# Clearing voltage and RF breakdown

A model process gas fills the gap $d$ between two walls of a reactor's waveguide feed. A steady voltage $U$ between the walls sweeps electrons across the gap. How does the ionization frequency needed for breakdown respond when $U$ is reversed, switched off, doubled or quadrupled?

## Model and threshold

The walls at $x=0$ and $x=d$ absorb electrons, so the density $n$ vanishes there. $U$ is the potential at $x=d$ minus that at $x=0$, and electrons drift with $v=\mu U/d$, where $\mu>0$ is their mobility. The model takes:

- variation along $x$ alone, with no space charge, attachment or recombination;
- a cycle-averaged ionization frequency $\nu_i$, uniform in the gap and set by the RF amplitude $E$;
- a diffusion coefficient $D$ and a mobility $\mu$ independent of $U$ and $E$;
- no RF displacement of the electrons.

The density then obeys

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}-v\frac{\partial n}{\partial x}+\nu_i n .$$

Inserting $n=e^{\gamma t}e^{vx/(2D)}u(x)$ removes the first derivative:

$$\gamma u=Du''+\left(\nu_i-\frac{v^2}{4D}\right)u .$$

The walls require $u=\sin(m\pi x/d)$ with $m=1,2,\dots$, so

$$\gamma_m=\nu_i-D\left(\frac{m\pi}{d}\right)^2-\frac{v^2}{4D}.$$

The mode $m=1$ has the largest growth rate. Breakdown begins at $\gamma_1=0$:

$$\nu_i=D\left[\left(\frac{\pi}{d}\right)^2+\left(\frac{v}{2D}\right)^2\right]=\frac{D}{\Lambda^2}.$$

The drift shortens the effective diffusion length $\Lambda$ from its drift-free value $d/\pi$.

## Prediction by reasoning

- **Reverse $U$:** the density profile is mirrored. The threshold contains $v^2$, so it stays the same.
- **Switch $U$ off:** the sweeping term vanishes and diffusion remains. The threshold falls.
- **Multiply $U$ by $k>1$:** the sweeping term grows by $k^2$ while the diffusion term stays fixed. The threshold rises by a factor between 1 and $k^2$.

## Prediction by calculation

Let $f$ be the sweeping term's share of the initial threshold:

$$f=\frac{v^2/(4D)}{D(\pi/d)^2+v^2/(4D)} .$$

Changing $U$ to $kU$ multiplies the threshold by

$$\rho=(1-f)+k^2f=1+(k^2-1)f .$$

The gap is 10 mm and the initial voltage is 10 V. The model gas has an assumed $D$ of 100 m²/s and an assumed $\mu$ of 50 m²/(V s). These give:

- drift velocity: 50000 m/s
- diffusion term: 9.87 × 10⁶ s⁻¹
- sweeping term: 6.25 × 10⁶ s⁻¹
- initial threshold: 1.61 × 10⁷ s⁻¹
- sweeping share: $f$ = 0.388

To translate the threshold into an RF amplitude, take $\nu_i\propto E^p$ with an assumed exponent $p$ = 5. The breakdown amplitude then changes by $\rho^{1/p}$, and $\Lambda$ changes by $\rho^{-1/2}$.

| Change | $k$ | Threshold factor $\rho$ | Factor in $\Lambda$ | Factor in RF amplitude |
|---|---|---|---|---|
| reversed | −1 | 1 | 1 | 1 |
| off | 0 | 0.612 | 1.28 | 0.907 |
| doubled | 2 | 2.16 | 0.680 | 1.17 |
| quadrupled | 4 | 6.82 | 0.383 | 1.47 |

The signs agree with the reasoning. Doubling the voltage adds $3f$ to the threshold factor, and quadrupling it adds $15f$.

The threshold is lowest at $U=0$, where only the diffusion term remains, and rises symmetrically for either sign of the voltage. The plot shows the threshold and its two terms against $U$, with the gap held at 10 mm, $D$ at 100 m²/s and $\mu$ at 50 m²/(V s). The sweeping term overtakes the diffusion term at 12.6 V in either direction.

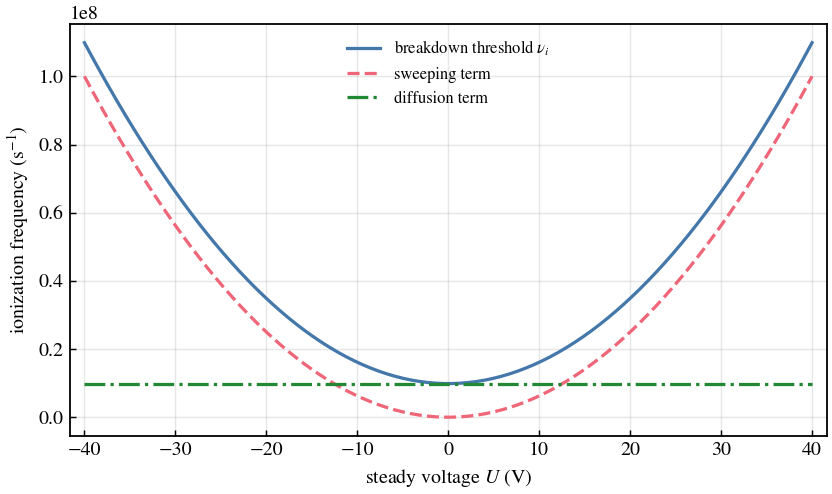

